The graph follows a calculation that hunts for the steady channel temperature of a self-heated field-effect transistor. Gate and drain voltages are fixed. Each step takes a trial temperature, finds the current, and uses the resulting heat to get the next temperature. The model is a long-channel transistor in saturation, with round parameters rather than those of a real material. Its mobility falls as $T^{-m}$.

The horizontal axis counts steps from 0 to 5. The vertical axis is logarithmic and shows the size of the remaining temperature error, divided by its starting value of 0.01 K. A dotted horizontal line marks 1, where all the curves begin.

From there, four sets of markers fan out along nearly straight lines. Grey diamonds ($m=30$) climb to about 10. Blue triangles ($m=3$) sink gently, ending slightly below $10^{-2}$. Red squares ($m=1.5$) fall more steeply, to about $10^{-4}$, and black circles ($m=1$) fall most steeply, to about $10^{-6}$. A dashed black line without markers runs between the red and black ones.

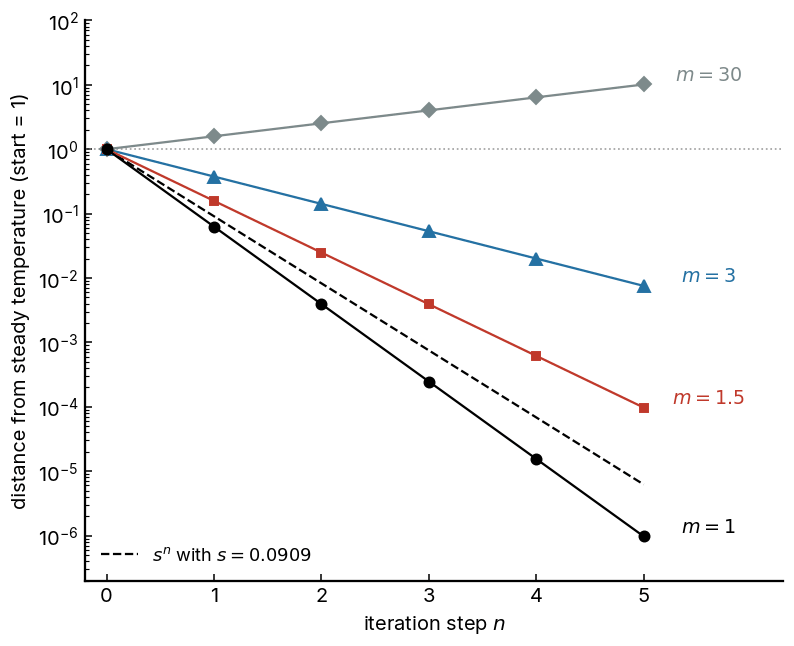

A straight line on this scale means that every step multiplies the error by the same factor. That factor is the hidden parameter: the thermal feedback $a$, the size of the shift in the computed temperature per kelvin of error in the trial temperature. Red loses four decades in five steps, so

$$a\approx10^{-4/5}\approx0.16.$$

The endpoint of the blue triangles yields the feedback for $m=3$ in the same way.

The plot shows only the size of the error, so the sign of the feedback must come from the model. In all four cases heating lowers the current, and the error therefore changes sign at each step.

The dashed line turns the slopes into an electrical test. It falls by a factor $s=0.0909$ per step, where $s$ is the percentage rise in current for a 1% rise in drain voltage at fixed temperature. At the old current, that same 1% adds heat that would lower the current by $a$%. If $a>s$, heating wins and the steady current falls as the voltage rises. Every marker line shallower than the dashed one therefore belongs to a transistor with negative static conductance. Only one of the four escapes, and the change of sign must lie between the exponents of the two lines that enclose the dashed one.

The grey line gives $a\approx10^{1/5}\approx1.6$. Each correction overshoots by more than the error it was meant to remove, so the calculation runs away. The transistor itself does not. With a single thermal time constant $\tau$, a small temperature disturbance at fixed voltage decays as $e^{-(1+a)t/\tau}$, faster than it would without feedback. Heat capacity makes the channel warm or cool continuously, while the calculation jumps the whole way at once. The rising line thus measures strong stabilising feedback through the failure of a numerical method.